\section*{Equilibrium aspect ratio of a rectangular \{311\} defect}

\textbf{Model and conventions.} A \{311\} defect is a flat rectangular ribbon of interstitials with length $L$, width $W$ and area $A=LW$. Temperature, pressure and alloy composition are fixed, and ``energy'' means free energy under these conditions.

\begin{itemize}
\item $e_s$ is the excess energy per length of a long side, averaged over the two sides of length $L$.
\item $e_e$ is the excess energy per length of a short end, averaged over the two ends of length $W$.
\item Both line energies are positive and independent of $L$ and $W$, with $e_e\ge e_s$.
\item The ribbon holds $\sigma$ interstitials per area. They count as one effective species, and their number $N=\sigma A$ is treated as continuous.
\end{itemize}

\subsection*{Problem 1: edges and energy}

The habit plane is $(311)$. The long sides run along $[01\bar1]$ and the short ends along $[\bar233]$.
(a) Show that these directions span a rectangle in the habit plane.
(b) Does cubic symmetry require $e_s=e_e$?
(c) Write the energy of the ribbon and find the part that depends on its shape at fixed $N$.

\textbf{Solution.}
(a) In a cubic crystal the plane normal is $[311]$. The three scalar products are
\begin{equation}
[311]\cdot[01\bar1]=1-1=0,\qquad
[311]\cdot[\bar233]=-6+3+3=0,\qquad
[01\bar1]\cdot[\bar233]=3-3=0 .
\end{equation}
Both edges lie in the plane and meet at right angles.

(b) A cubic point operation permutes the components of a direction and changes their signs. It preserves the set of their absolute values. The sets $\{0,1,1\}$ and $\{2,3,3\}$ are not proportional, so no such operation turns one edge direction into the other. Symmetry therefore does not require $e_s=e_e$.

(c) Let $g$ be the energy per interstitial in the interior of the ribbon and $e_c$ the mean energy of a corner, both constant. Then
\begin{equation}
G=gN+4e_c+E,\qquad E=2e_sL+2e_eW .
\label{eq:G}
\end{equation}
At fixed $N$ the first two terms are constant. The shape follows from the boundary energy $E$ alone, under the constraint $LW=A=N/\sigma$.

\subsection*{Problem 2: the minimum}

Minimise $E$ at fixed $A$. Show that the stationary point is the global minimum over all rectangles with these edge directions, and find how the energy is shared between sides and ends.

\textbf{Solution.} Insert $W=A/L$:
\begin{equation}
E(L)=2e_sL+\frac{2e_eA}{L},\qquad
\frac{dE}{dL}=2e_s-\frac{2e_eA}{L^2}.
\end{equation}
The derivative vanishes at
\begin{equation}
L_*=\sqrt{\frac{Ae_e}{e_s}},\qquad
W_*=\frac{A}{L_*}=\sqrt{\frac{Ae_s}{e_e}} .
\label{eq:LW}
\end{equation}
Division gives the equilibrium aspect ratio
\begin{equation}
r_*\equiv\frac{L_*}{W_*}=\frac{e_e}{e_s}.
\label{eq:ratio}
\end{equation}
For the global statement, complete the square:
\begin{equation}
E(L)=4\sqrt{Ae_se_e}+2\left(\sqrt{e_sL}-\sqrt{\frac{e_eA}{L}}\right)^2 .
\end{equation}
The square is never negative, and it vanishes for positive $L$ at $L=L_*$ alone. Hence
\begin{equation}
E_*=4\sqrt{Ae_se_e}
\label{eq:Emin}
\end{equation}
is the global minimum. At this point
\begin{equation}
2e_sL_*=2e_eW_*=\tfrac12E_* ,
\end{equation}
so the two long sides together carry as much energy as the two short ends together. The costly edge is short in exact proportion to its cost.

Multiplying both line energies by a common factor multiplies $E_*$ by that factor and leaves $r_*$ unchanged. The equilibrium shape thus fixes the ratio of the line energies, not their magnitude. If $E_*$ is known as well, both follow:
\begin{equation}
e_s=\frac{E_*}{4L_*},\qquad e_e=\frac{E_*}{4W_*}.
\end{equation}

\subsection*{Problem 3: the cost of another shape}

A ribbon of area $A$ has aspect ratio $r=L/W$. Express its boundary energy through $E_*$ and $r/r_*$.

\textbf{Solution.} From $LW=A$ and $L/W=r$ follow $L=\sqrt{Ar}$ and $W=\sqrt{A/r}$. Therefore
\begin{equation}
E=2e_s\sqrt{Ar}+2e_e\sqrt{\frac{A}{r}}
=\frac{E_*}{2}\left(\sqrt{\frac{r}{r_*}}+\sqrt{\frac{r_*}{r}}\right).
\end{equation}
With the logarithmic deviation $u=\ln(r/r_*)$ this becomes
\begin{equation}
E=E_*\cosh\frac u2 .
\label{eq:cosh}
\end{equation}
The energy is even in $u$: a ribbon too elongated by some factor costs as much as one too compact by the same factor. For a factor of 2 either way the excess is 6.07\,\% of $E_*$, whatever the line energies are.

Near equilibrium, expansion gives
\begin{equation}
E-E_*=\frac{E_*u^2}{8}+O(u^4).
\end{equation}
The first-order term is absent, so a small relative error in the aspect ratio enters the energy at second order.

\subsection*{Problem 4: exchange between ends and sides}

Interstitials can attach at the short ends, which lengthens the ribbon, or at the long sides, which widens it. Find the boundary energy per added interstitial for each process. Deduce the direction in which a ribbon with $r\ne r_*$ relaxes at fixed $N$.

\textbf{Solution.} Attachment at the ends keeps $W$ fixed, so $dN=\sigma W\,dL$. Attachment at the sides keeps $L$ fixed, so $dN=\sigma L\,dW$. From \eqref{eq:G},
\begin{equation}
\mu_{\rm end}=\frac{1}{\sigma W}\frac{\partial E}{\partial L}=\frac{2e_s}{\sigma W},\qquad
\mu_{\rm side}=\frac{1}{\sigma L}\frac{\partial E}{\partial W}=\frac{2e_e}{\sigma L}.
\label{eq:mu}
\end{equation}
The line energy of the sides appears in $\mu_{\rm end}$, because lengthening the ribbon creates new side, not new end. The ratio is
\begin{equation}
\frac{\mu_{\rm end}}{\mu_{\rm side}}=\frac{e_sL}{e_eW}=\frac{r}{r_*}.
\end{equation}
Equality of the two values reproduces \eqref{eq:ratio}: the equilibrium shape is the one at which moving an interstitial between end and side costs nothing to first order.

For $r>r_*$ an interstitial lowers the energy by passing from an end to a side, so the ribbon shortens and widens. For $r<r_*$ the transfer is reversed.

To find the driving force, insert $L=\sqrt{Nr/\sigma}$ and $W=\sqrt{N/(\sigma r)}$:
\begin{equation}
\mu_{\rm end}=\mu_*e^{u/2},\qquad
\mu_{\rm side}=\mu_*e^{-u/2},\qquad
\mu_*=2\sqrt{\frac{e_se_e}{\sigma N}} .
\end{equation}
The energy released per transferred interstitial is therefore
\begin{equation}
\mu_{\rm end}-\mu_{\rm side}=2\mu_*\sinh\frac u2 .
\label{eq:drive}
\end{equation}

Now let $dM$ interstitials pass from the ends to the sides with $N$ constant throughout. Then $dL/L=-dM/N$ and $dW/W=dM/N$, which gives $du=-2\,dM/N$. Relaxation from $u>0$ to $u=0$ along this path transfers
\begin{equation}
M=\frac{Nu}{2}
\label{eq:M}
\end{equation}
interstitials in total. The released energy is
\begin{equation}
\int_0^u 2\mu_*\sinh\frac v2\;\frac N2\,dv
=2N\mu_*\left(\cosh\frac u2-1\right).
\end{equation}
Since $2N\mu_*=E_*$, this equals the excess energy from \eqref{eq:cosh}.

\subsection*{Problem 5: ribbon size and free interstitials}

A ribbon keeps its equilibrium shape while $N$ changes. The free interstitials around it are dilute, with chemical potential $\mu=\mu_0+k_BT\ln C$.
(a) Find the concentration $C_N$ that balances a ribbon of $N$ interstitials, relative to $C_\infty$ for $N\to\infty$.
(b) Find the boundary energy released when $n$ equal ribbons become one.

\textbf{Solution.}
(a) With $A=N/\sigma$, \eqref{eq:Emin} gives
\begin{equation}
E_*(N)=4\sqrt{\frac{Ne_se_e}{\sigma}},\qquad
\frac{dE_*}{dN}=2\sqrt{\frac{e_se_e}{\sigma N}}=\mu_* .
\end{equation}
Exchange with the surroundings is balanced when $\mu=dG/dN=g+\mu_*$. For $N\to\infty$ the edge term vanishes and $\mu=g$. Subtracting the two conditions gives
\begin{equation}
\frac{C_N}{C_\infty}=\exp\left(\frac{\mu_*}{k_BT}\right)
=\exp\left(\frac{2}{k_BT}\sqrt{\frac{e_se_e}{\sigma N}}\right).
\label{eq:GT}
\end{equation}
The ratio falls as $N$ grows. Let two ribbons of different size each be in local balance in an alloy of uniform composition and temperature. The concentration is then higher at the smaller one, and by Fick's law interstitials diffuse from the smaller ribbon to the larger.

(b) At fixed total number,
\begin{equation}
nE_*(N)-E_*(nN)=(n-\sqrt n)\,E_*(N),
\label{eq:merge}
\end{equation}
which is positive for $n>1$. Coarsening lowers the boundary energy, while $r_*$ does not depend on $N$. Ribbons that keep their equilibrium shape grow in length and width by the same factor.

\subsection*{Problem 6: alloy composition}

In Si$_{1-x}$Ge$_x$, with $x$ the atomic fraction of Ge, let both line energies be linear in $x$:
\begin{equation}
e_s(x)=e_s(0)(1-k_sx),\qquad e_e(x)=e_e(0)(1-k_ex),
\label{eq:lin}
\end{equation}
with $k_sx<1$ and $k_ex<1$. The composition is uniform up to the edges, and $\sigma$ does not depend on $x$. How do the aspect ratio and the minimum energy change at fixed $N$?

\textbf{Solution.} Insert \eqref{eq:lin} into \eqref{eq:ratio} and \eqref{eq:Emin}:
\begin{equation}
\frac{r_*(x)}{r_*(0)}=\frac{1-k_ex}{1-k_sx},\qquad
\frac{E_*(x)}{E_*(0)}=\sqrt{(1-k_sx)(1-k_ex)} .
\end{equation}
The relative change of the aspect ratio is
\begin{equation}
\frac{r_*(x)}{r_*(0)}-1=\frac{(k_s-k_e)\,x}{1-k_sx}.
\label{eq:dr}
\end{equation}
Its sign is that of $k_s-k_e$. Germanium makes the ribbon more compact if it lowers the end energy by the larger fraction. If $k_s=k_e$, the energy changes and the shape does not.

\subsection*{Problem 7: a ribbon in dilute SiGe}

Apply the results to a model of SiGe with 5\,\% Ge at 1000\,K. The ribbon holds $N=1000$ interstitials. The assumed model parameters are
\begin{itemize}
\item $\sigma=5\,\mathrm{nm^{-2}}$;
\item $e_s(0)=0.5\,\mathrm{eV/nm}$ and $e_e(0)=4\,\mathrm{eV/nm}$;
\item $k_s=1$ and $k_e=2$.
\end{itemize}
(a) Find the equilibrium shape and energy, and compare them with $x=0$.
(b) A ribbon with the same $N$ has grown to a length of 80\,nm. Find its excess energy and how it relaxes.
(c) Find $C_N/C_\infty$ for the equilibrium shape, and the boundary energy released when two such ribbons become one.

\textbf{Solution.}
(a) The area is $A=N/\sigma=200\,\mathrm{nm^2}$. From \eqref{eq:lin}, the line energies in the alloy are $e_s=0.475\,\mathrm{eV/nm}$ and $e_e=3.60\,\mathrm{eV/nm}$. Equations \eqref{eq:LW}, \eqref{eq:ratio} and \eqref{eq:Emin} then give:

\begin{center}
\begin{tabular}{lcc}
Quantity & $x=0$ & 5\,\% Ge\\
\hline
$L_*/W_*$ & 8 & 7.58\\
$L_*$ (nm) & 40 & 38.9\\
$W_*$ (nm) & 5 & 5.14\\
$E_*$ (eV) & 80 & 74.0
\end{tabular}
\end{center}

The aspect ratio falls by 5.26\,\%, in the direction that \eqref{eq:dr} gives for $k_e>k_s$. The ribbon becomes shorter and wider at constant area.

How do the long sides and the short ends share the boundary energy when the length changes at fixed area? The plot shows both parts and their sum $E$ against $L$ for the alloy with 5\,\% Ge, with $A=200\,\mathrm{nm^2}$, $e_s=0.475\,\mathrm{eV/nm}$ and $e_e=3.60\,\mathrm{eV/nm}$ held fixed. The part of the sides rises and that of the ends falls; they cross at $L_*=38.9\,\mathrm{nm}$, exactly where the sum has its minimum.

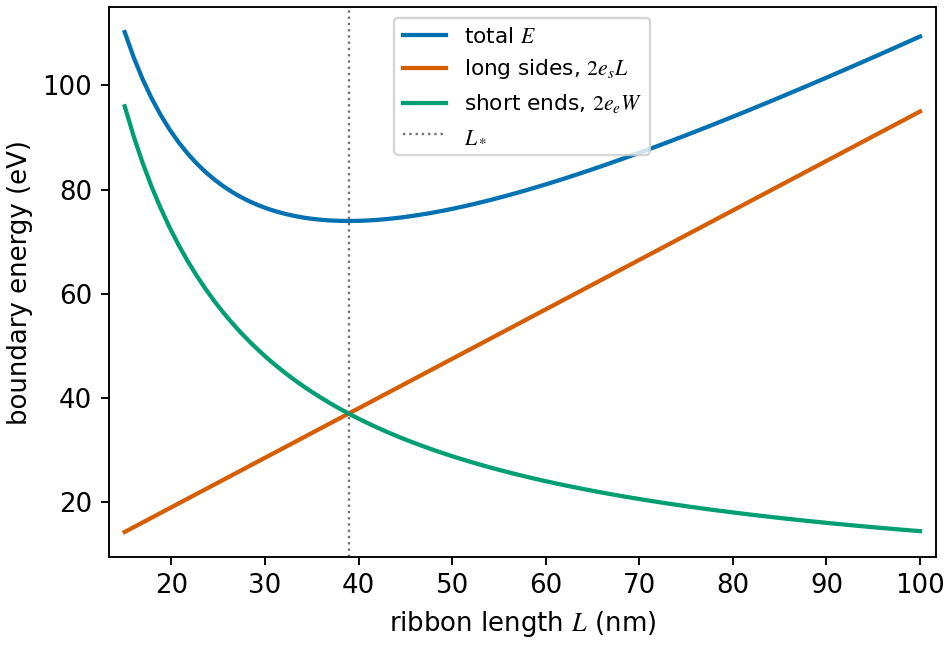

(b) The width is $W=A/L=2.50\,\mathrm{nm}$ and the aspect ratio is $r=32$, above $r_*$. Direct use of \eqref{eq:G} gives
\begin{equation}
E=2e_sL+2e_eW=94\,\mathrm{eV},\qquad
E-E_*=20.0\,\mathrm{eV}.
\end{equation}
From \eqref{eq:mu}, $\mu_{\rm end}=0.0760\,\mathrm{eV}$ and $\mu_{\rm side}=0.0180\,\mathrm{eV}$. Interstitials pass from the ends to the sides, at first with a gain of 0.0580\,eV each. By \eqref{eq:M}, about 720 of them are transferred before the ribbon reaches its equilibrium shape at constant $N$.

(c) The edge term is $\mu_*=0.0370\,\mathrm{eV}$, and \eqref{eq:GT} gives
\begin{equation}
\frac{C_N}{C_\infty}=1.54.
\end{equation}
By \eqref{eq:merge} with $n=2$, the union of two such ribbons releases $(2-\sqrt2)E_*=43.3\,\mathrm{eV}$ of boundary energy. The united ribbon has twice the area and the same equilibrium aspect ratio,
\begin{equation}
\frac{L_*}{W_*}=\frac{e_e}{e_s}=7.58.
\end{equation}
This value belongs to the model with the assumed line energies.